\section{Two derivations of the Aharonov--Casher theorem}

\subsection{Conventions and statement}

A particle of charge $q$ moves in the whole $xy$ plane, with polar coordinates $(r,\theta)$, in a static perpendicular field $B=\partial_xA_y-\partial_yA_x$. The field is bounded and vanishes for $r>R_0$; it need not be symmetric, continuous or of one sign. The vector potential is taken to be continuous. In SI units, with $F$ the total flux, define
\begin{equation}
\mathbf a=\frac{q\mathbf A}{\hbar},\qquad b=\frac{qB}{\hbar},\qquad
\nu=\frac{1}{2\pi}\int b\,d^2r=\frac{qF}{h}.
\end{equation}
For $|q|=e$, the elementary charge, $|\nu|=|F|/(h/e)$. Write $z=x+iy$, $\partial=(\partial_x-i\partial_y)/2$, $\bar\partial=(\partial_x+i\partial_y)/2$ and $\alpha=a_x+ia_y$. The massless Dirac Hamiltonian with velocity $v$ and no scalar potential is
\begin{equation}\label{ac:H}
H=v\,\boldsymbol\sigma\cdot(\mathbf p-q\mathbf A)
=\hbar v\begin{pmatrix}0&Q^\dagger\\ Q&0\end{pmatrix},
\end{equation}
where $Q=-2i\bar\partial-\alpha$ and $Q^\dagger=-2i\partial-\alpha^*$. A zero mode is a square-integrable spinor $\psi=(u,w)^T$ with $H\psi=0$ in the sense of distributions. Its components obey separate equations,
\begin{equation}\label{ac:zero}
Qu=0,\qquad Q^\dagger w=0 .
\end{equation}
Let $n_+$ and $n_-$ be the numbers of independent square-integrable solutions of the first and of the second; the subscript is the eigenvalue of $\sigma_z$, called the spin.

Three properties of \eqref{ac:zero} serve both derivations. First, a gauge change $\mathbf a\to\mathbf a+\nabla\chi$ multiplies $\psi$ by $e^{i\chi}$ and leaves $n_\pm$ unchanged. Second, since $\alpha$ is locally bounded, elliptic regularity gives every locally square-integrable solution first derivatives that are locally in $L^p$ for each finite $p$. The product rule therefore applies, and solutions are locally H\"older continuous with any exponent below one. Third, complex conjugation turns $Q^\dagger w=0$ into $Qw^*=0$ with $\mathbf a$ reversed, so that
\begin{equation}\label{ac:conj}
n_-[\mathbf a]=n_+[-\mathbf a].
\end{equation}

The theorem states that
\begin{equation}\label{ac:count}
n_\pm=\max\bigl(\lceil\pm\nu\rceil-1,\,0\bigr),
\end{equation}
where $\lceil s\rceil$ is the smallest integer not below $s$. For $F\neq0$ the number of zero modes is thus the largest integer strictly below $|\nu|$, and all have the spin $\operatorname{sign}(qF)$; for $F=0$ there are none. Let $\phi$ be defined by
\begin{equation}\label{ac:poisson}
\nabla^2\phi=b,\qquad \phi-\nu\ln(r/R_0)\to0\quad(r\to\infty).
\end{equation}
In the gauge $\mathbf a=(-\partial_y\phi,\partial_x\phi)$ a basis of the zero modes is
\begin{equation}\label{ac:modes}
\psi_k=\begin{pmatrix}z^ke^{-\phi}\\0\end{pmatrix}\ \ (\nu>1),\qquad
\psi_k=\begin{pmatrix}0\\ \bar z^{\,k}e^{\phi}\end{pmatrix}\ \ (\nu<-1),
\end{equation}
with integer $k$ in the range $0\le k<|\nu|-1$.

The components of $\boldsymbol\pi=-i\nabla-\mathbf a$ satisfy $[\pi_x,\pi_y]=ib$, whence $Q^\dagger Q=\boldsymbol\pi^2-b$ and $QQ^\dagger=\boldsymbol\pi^2+b$. The Pauli Hamiltonian for mass $m_0$ and $g=2$ is therefore
\begin{equation}
H_P=\frac{\hbar^2}{2m_0}\bigl(\boldsymbol\pi^2-b\,\sigma_z\bigr)=\frac{H^2}{2m_0v^2}.
\end{equation}
Its expectation value is proportional to $\|H\psi\|^2$, so the theorem also counts its zero-energy states.

\subsection{First route: holomorphic factorisation}

This route finds all local solutions of \eqref{ac:zero} and then selects those of finite norm.

\paragraph{The potential.}
Set
\begin{equation}\label{ac:log}
\phi(\mathbf r)=\frac1{2\pi}\int b(\mathbf r')\ln\frac{|\mathbf r-\mathbf r'|}{R_0}\,d^2r' .
\end{equation}
Since $\nabla^2\ln r=2\pi\delta(\mathbf r)$, this solves $\nabla^2\phi=b$. It is continuously differentiable, because $b$ is bounded and the differentiated kernel, of size $1/|\mathbf r-\mathbf r'|$, is locally integrable. For $r>R_0\ge r'$ the ratio $|\mathbf r-\mathbf r'|/r$ lies between $1-R_0/r$ and $1+R_0/r$, so that
\begin{equation}\label{ac:bound}
\Bigl|\phi-\nu\ln\frac r{R_0}\Bigr|\le-\ln\Bigl(1-\frac{R_0}{r}\Bigr)\,\frac1{2\pi}\int|b|\,d^2r' .
\end{equation}
The right side tends to zero at infinity, and \eqref{ac:log} is the function specified in \eqref{ac:poisson}. The vector field $(-\partial_y\phi,\partial_x\phi)$ has curl $b$. As the plane is simply connected, any other potential of the same field differs from it by a gradient, and we may adopt it as $\mathbf a$.

\paragraph{Removal of the field.}
In this gauge $\alpha=2i\bar\partial\phi$ and $\alpha^*=-2i\partial\phi$. The two operators factorise:
\begin{equation}\label{ac:factor}
Q=-2i\,e^{-\phi}\,\bar\partial\,e^{\phi},\qquad
Q^\dagger=-2i\,e^{\phi}\,\partial\,e^{-\phi}.
\end{equation}
The exponentials are finite and nonzero at every point, so \eqref{ac:zero} is equivalent to $\bar\partial(e^\phi u)=0$ and $\partial(e^{-\phi}w)=0$. These are the Cauchy--Riemann equations and their conjugates. By Weyl's lemma their distributional solutions are smooth, and the general solution is
\begin{equation}\label{ac:general}
u=f(z)\,e^{-\phi},\qquad w=g(\bar z)\,e^{\phi},
\end{equation}
with $f$ and $g$ entire functions.

\paragraph{Selection by the norm.}
The functions \eqref{ac:general} are continuous, so the region $r<2R_0$ contributes a finite amount to the norm. For $r\ge2R_0$, the bound \eqref{ac:bound} places $e^{-2\phi}$ between two positive multiples of $r^{-2\nu}$. Hence $u$ is square integrable if and only if the integral of $|f|^2r^{-2\nu}$ over that region is finite. This comparison weight is rotationally symmetric even when $B$ is not. Insert the Taylor series $f=\sum_{k\ge0}f_kz^k$, which converges uniformly on each circle. The angular integration removes the cross terms and leaves
\begin{equation}\label{ac:parseval}
\int_{r>2R_0}|f|^2r^{-2\nu}\,d^2r
=2\pi\sum_{k\ge0}|f_k|^2\int_{2R_0}^\infty r^{2k+1-2\nu}\,dr .
\end{equation}
Sum and integral may be exchanged because all terms are non-negative, and for the same reason no divergence can cancel against another. The $k$th integral converges if and only if $2k+1-2\nu<-1$, that is,
\begin{equation}\label{ac:k}
k<\nu-1 .
\end{equation}
Every other coefficient must vanish. Thus $f$ is a polynomial, and each monomial allowed by \eqref{ac:k} gives a zero mode. The monomials are linearly independent, and their number is that of the positive integers $k+1$ strictly below $\nu$, namely $\max(\lceil\nu\rceil-1,0)$.

For the lower component the weight $e^{2\phi}$ is comparable to $r^{2\nu}$, and the same argument allows the powers $\bar z^{\,k}$ with $k<-\nu-1$. The first set is empty unless $\nu>1$ and the second unless $\nu<-1$, so the two spins cannot both occur. This proves \eqref{ac:count} and \eqref{ac:modes}.

\subsection{Second route: the index of a boundary problem}

This route replaces the exterior of a disc by a boundary condition and obtains the number of modes from the stability of the Fredholm index. The form of the modes is then deduced from their number.

\paragraph{The exterior.}
Let $\hat{\boldsymbol\theta}$ be the azimuthal unit vector. For $r>R_0$ the field $\mathbf a-\nu\hat{\boldsymbol\theta}/r$ has no curl and, by Stokes' theorem, no circulation around the origin. It is therefore the gradient of a single-valued function. Multiply that function by a smooth cutoff which vanishes on a neighbourhood of $r\le R_0$ and equals one beyond a radius $R_1>R_0$, and remove the gradient of the product by a gauge change. The new potential is continuous and equals $\nu\hat{\boldsymbol\theta}/r$ for $r>R_1$, where
\begin{equation}\label{ac:polar}
\begin{aligned}
Q&=-ie^{i\theta}\Bigl(\partial_r+\frac ir\partial_\theta+\frac\nu r\Bigr),\\
Q^\dagger&=-ie^{-i\theta}\Bigl(\partial_r-\frac ir\partial_\theta-\frac\nu r\Bigr).
\end{aligned}
\end{equation}
Expand $u=\sum_mu_m(r)e^{im\theta}$ and $w=\sum_mw_m(r)e^{i(m+1)\theta}$ over all integers $m$. The equations \eqref{ac:zero} become $ru_m'=(m-\nu)u_m$ and $rw_m'=(\nu-m-1)w_m$. With a fixed radius $R>R_1$, their solutions are
\begin{equation}\label{ac:ext}
u_m=c_m(r/R)^{m-\nu},\qquad w_m=d_m(r/R)^{\nu-m-1}.
\end{equation}
Let
\begin{equation}
M=\lceil\nu\rceil-1
\end{equation}
be the smallest integer not below $\nu-1$. A partial wave of $u$ is square integrable at infinity for $m<\nu-1$, that is, for $m\le M-1$. A partial wave of $w$ is bounded at infinity for $m\ge\nu-1$, that is, for $m\ge M$. These two sets of integers are complementary.

\paragraph{Kernel and cokernel.}
Let $D$ be the disc $r<R$, and $H^1(D)$ the space of functions that are square integrable on $D$ together with their first derivatives. Regard $Q$ as a map into $L^2(D)$ from
\begin{equation}\label{ac:domain}
\mathcal D_M=\bigl\{u\in H^1(D):\ u_m(R)=0\ \text{for all}\ m\ge M\bigr\}.
\end{equation}
A zero mode of spin up restricts to an element of the kernel of this map. Conversely, an element of the kernel has the form \eqref{ac:ext} in the ring $R_1<r<R$, with $m\le M-1$. Its series converges at all larger radii, since the exponents decrease from the leading one in unit steps, and continues it to a square-integrable solution on the plane. The kernel thus has dimension $n_+$.

The cokernel consists of the $w\in L^2(D)$ orthogonal to the range. For any two differentiable functions the vector potential cancels in the combination
\begin{equation}\label{ac:local}
w^*Qu-(Q^\dagger w)^*u=-2i\,\bar\partial(uw^*),
\end{equation}
and integration over the disc gives
\begin{equation}\label{ac:green}
\int_D\bigl[w^*Qu-(Q^\dagger w)^*u\bigr]d^2r=-2\pi iR\sum_mu_m(R)\,w_m^*(R).
\end{equation}
Choosing $u$ to vanish near the rim shows that an element of the cokernel obeys $Q^\dagger w=0$ in $D$, and so has the form \eqref{ac:ext} in the ring. Choosing next a single partial wave with $m\le M-1$, supported in the ring and nonzero at the rim, gives $d_m=0$ for that $m$. The remaining series, with $m\ge M$, continues $w$ to a bounded solution on the plane. Conversely, every bounded solution makes the right side of \eqref{ac:green} vanish for all $u\in\mathcal D_M$. If $\tilde n_-$ denotes the number of independent \emph{bounded} solutions of $Q^\dagger w=0$, the index, defined as the dimension of the kernel minus that of the cokernel, is
\begin{equation}
\operatorname{ind}Q=n_+-\tilde n_- .
\end{equation}

\paragraph{Evaluation of the index.}
Consider the free operator $Q_0=-2i\bar\partial$ on the same domain $\mathcal D_M$. In the $m$th partial wave, $|Q_0u|^2$ is $|u_m'-mu_m/r|^2$ and $|\nabla u|^2$ is $|u_m'|^2+m^2|u_m|^2/r^2$. Their difference is $-(m/r)\,d|u_m|^2/dr$, so that, with norms taken in $L^2(D)$,
\begin{equation}\label{ac:energy}
\|\nabla u\|^2=\|Q_0u\|^2+2\pi\sum_mm\,|u_m(R)|^2 .
\end{equation}
On $\mathcal D_M$ the sum is at most $\max(M-1,0)\sum_m|u_m(R)|^2$. The trace inequality bounds this by $\epsilon\|\nabla u\|^2+C_\epsilon\|u\|^2$ for any $\epsilon>0$, and therefore
\begin{equation}
\|u\|_{H^1}\le C\bigl(\|Q_0u\|+\|u\|\bigr)
\end{equation}
with a constant $C$. By Rellich's theorem the embedding of $H^1(D)$ in $L^2(D)$ is compact, and Peetre's lemma then gives $Q_0$ a finite-dimensional kernel and a closed range.

The free solutions are \eqref{ac:ext} with $\nu$ set to zero in the exponents, now valid down to the origin, while $M$ keeps its value. Regularity at the origin requires $m\ge0$ for $u$ and $m\le-1$ for $w$. The kernel of $Q_0$ is spanned by the waves with $0\le m\le M-1$, and the cokernel by those with $M\le m\le-1$. Hence $Q_0$ is a Fredholm operator of index $\max(M,0)-\max(-M,0)=M$.

The difference $Q-Q_0=-\alpha$ is the compact embedding followed by multiplication with a bounded function, and is itself compact. A compact perturbation preserves the Fredholm property and the index, so
\begin{equation}\label{ac:index}
n_+-\tilde n_-=M .
\end{equation}

\paragraph{One of the two terms vanishes.}
Suppose that $u$ is a square-integrable solution of $Qu=0$ and $w$ a bounded solution of $Q^\dagger w=0$. The product $J=uw^*$ is square integrable, and \eqref{ac:local} gives $\bar\partial J=0$ on the plane. Its Fourier transform satisfies $(p_x+ip_y)\hat J=0$ and so vanishes almost everywhere; thus $J=0$. By \eqref{ac:ext}, both $u$ and $w$ are real analytic in the connected region $r>R_1$, so one of them vanishes throughout that region.

Carleman's unique continuation theorem states that a solution of $|\bar\partial u|\le C|u|$ on a connected open set vanishes identically if it vanishes on an open subset. It applies to $u$ and to $w^*$ because $\alpha$ is bounded. One of the two is therefore zero on the whole plane, and $n_+$ and $\tilde n_-$ cannot both be positive. With \eqref{ac:index},
\begin{equation}\label{ac:split}
n_+=\max(M,0),\qquad \tilde n_-=\max(-M,0).
\end{equation}
The first equality and \eqref{ac:conj} prove \eqref{ac:count}.

\paragraph{The form of the modes.}
Let $M\ge1$. The $M-1$ linear conditions $c_1=\dots=c_{M-1}=0$ leave at least one nonzero solution $U$ in the $M$-dimensional space of modes, and $U=O(r^{-\nu})$ at infinity. Multiplication by $z$ commutes with $Q$. The functions $z^kU$ with $0\le k\le M-1$ are therefore solutions; they are square integrable and independent, and so form a basis. The coefficient $c_0$ of $U$ is nonzero, since otherwise $z^MU$ would be a further independent mode.

Moreover, $U$ has no zero. If it vanished at $z_0$, H\"older continuity would bound $U/(z-z_0)$ near that point by a multiple of $|z-z_0|^{-1/2}$. This quotient would be square integrable, and would solve the equation across $z_0$, because the boundary term on a circle of radius $\delta$ around $z_0$ is $O(\delta^{1/2})$. It too would be a further independent mode, contrary to \eqref{ac:split}.

On the simply connected plane we can thus write $U=e^{-\phi+i\chi}$ with real, single-valued $\phi$ and $\chi$. The real and imaginary parts of $QU=0$ read
\begin{equation}
a_x=-\partial_y\phi+\partial_x\chi,\qquad a_y=\partial_x\phi+\partial_y\chi .
\end{equation}
Taking the curl gives $\nabla^2\phi=b$. Since $c_0\ne0$, the difference $\phi-\nu\ln(r/R_0)$ tends to a constant, which the normalisation of $U$ sets to zero. This is \eqref{ac:poisson}, and removing $\chi$ by a gauge change yields the first basis in \eqref{ac:modes}. Conjugation with $\mathbf a\to-\mathbf a$ yields the second.

\subsection{What each route assumes}

Both routes take the infinite plane, the Hamiltonian \eqref{ac:H} without scalar potential, a continuous vector potential, and square integrability as the definition of a mode. Neither uses a symmetry or a fixed sign of $B$. The strict inequality in the count comes from the norm: at integer $\nu\ge1$ the solution with $k=\nu-1$ falls as $1/r$, and its norm diverges logarithmically. If bounded solutions of $Qu=0$ are counted instead, \eqref{ac:general} and Cauchy's estimates allow $0\le k\le\nu$, which for $\nu\ge0$ gives $\lfloor\nu\rfloor+1$ solutions, with $\lfloor\nu\rfloor$ the integer part. The second equality in \eqref{ac:split}, applied to the reversed field, gives the same number.

The first route needs a global solution of Poisson's equation, the factorisation \eqref{ac:factor} and the Taylor expansion of entire functions. It uses the finite extent of the field to construct $\phi$ and to obtain \eqref{ac:bound}. The rest of the argument needs no more than the boundedness of $\phi-\nu\ln(r/R_0)$ at large $r$. It therefore also covers fields with tails, provided they have a continuously differentiable potential $\phi$ with that property. The absence of the opposite spin follows from the same norm integral as the count.

The second route needs a field-free exterior, because the boundary condition \eqref{ac:domain} comes from separating variables there. In the interior the count uses the boundedness of $\alpha$, and no solution of Poisson's equation; the flux enters through the integer $M$. The analytic inputs are the trace inequality, Rellich's theorem, Peetre's lemma and the stability of the index. These give the difference \eqref{ac:index}, and hence $n_+\ge M$. The equality for $M\ge0$ requires in addition the vanishing of $uw^*$ and unique continuation.

\subsection{Graphene under a magnetic dot}

We represent graphene by an assumed model with two uncoupled valleys $\tau=\pm1$,
\begin{equation}
H_\tau=\hbar v\,(\tau\sigma_x\pi_x+\sigma_y\pi_y),\qquad q=-e,
\end{equation}
in which $\sigma_z$ labels the two sublattices. The electron spin is a twofold degeneracy, with no Zeeman term. The results below are those of this model, and do not depend on $v$. Since $H_+=H$ and $H_-=\sigma_yH\sigma_y$, the two valleys have the same number of zero modes, on opposite sublattices.

Let the field be $B_0=1$~T for $r<R_0=100$~nm and zero outside. Then $\nu=-N$, with
\begin{equation}
N=\frac{\pi R_0^2B_0}{h/e}=7.60.
\end{equation}
There are 7 zero modes for each valley and electron spin, and 28 in all. In the valley $\tau=+1$ they occupy the lower component. With $\rho=r/R_0$, the solution of \eqref{ac:poisson} is $\phi=N(1-\rho^2)/2$ inside the dot and $\phi=-N\ln\rho$ outside, so that the modes are, up to normalisation,
\begin{equation}
w^{(k)}=\rho^ke^{-ik\theta}\times
\begin{cases}e^{N(1-\rho^2)/2},&\rho\le1,\\ \rho^{-N},&\rho\ge1.\end{cases}
\end{equation}
They are orthogonal by their angular dependence. In units of $2\pi R_0^2$ the interior and exterior parts of the squared norm are
\begin{equation}
I_k=\frac{e^N\gamma(k+1,N)}{2N^{k+1}},\qquad E_k=\frac1{2(N-k-1)},
\end{equation}
where $\gamma(s,N)=\int_0^Nt^{s-1}e^{-t}dt$. The probability of lying outside the dot is $P_k=E_k/(I_k+E_k)$:
\begin{center}
\begin{tabular}{lccccccc}
\hline
$k$ & 0 & 1 & 2 & 3 & 4 & 5 & 6\\
$P_k$ (\%) & 0.0578 & 0.517 & 2.38 & 7.58 & 18.9 & 39.6 & 72.9\\
\hline
\end{tabular}
\end{center}
When $N$ decreases towards $k+1$, $E_k$ diverges while $I_k$ stays finite, so $P_k\to1$: the mode leaves the count by spreading to infinity. At fixed radius these thresholds are spaced by $h/(e\pi R_0^2)=0.132$~T. The count of 7 modes per valley and electron spin holds for fields above 0.9215~T, up to and including 1.053~T.

Each curve of $P_k$ against $B_0$ falls from one at its threshold $N=k+1$, as the growing field draws the mode into the dot. The figure shows the modes $k=0$, $2$, $4$ and $6$ at fixed $R_0=100$~nm; below its threshold a solution is not square integrable, and its curve is continued at the limiting value one. At the field of the table, $B_0=1$~T, the mode $k=0$ lies almost entirely inside the dot, while $k=6$ is still close to its threshold and lies mostly outside.

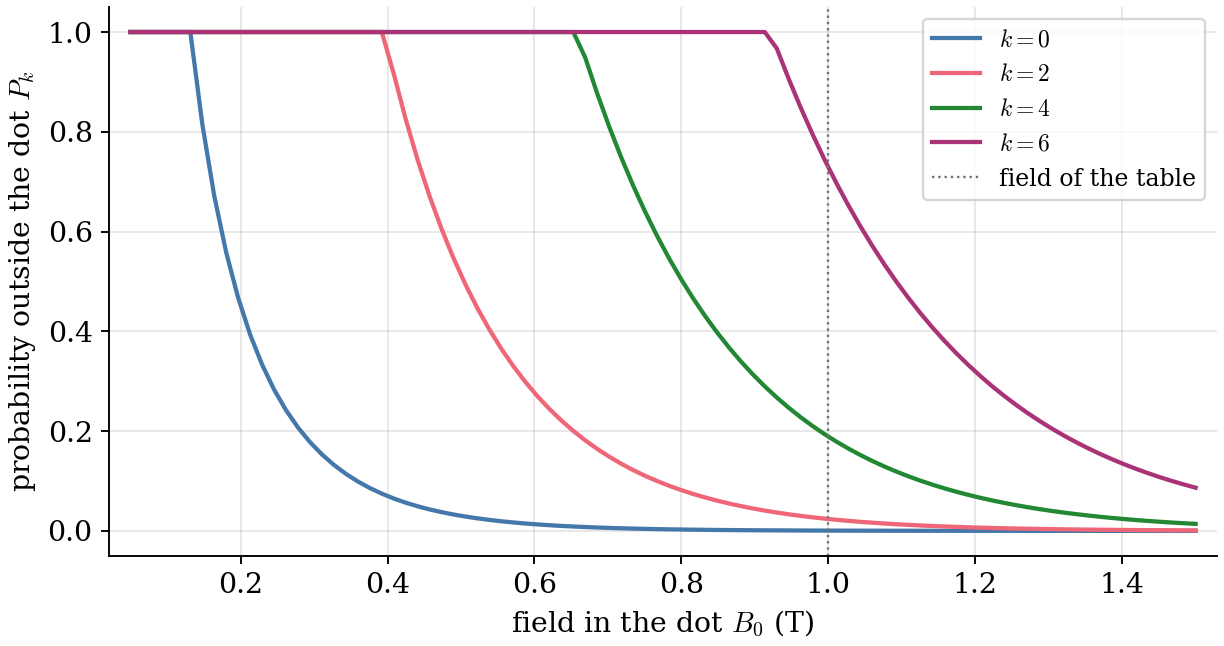

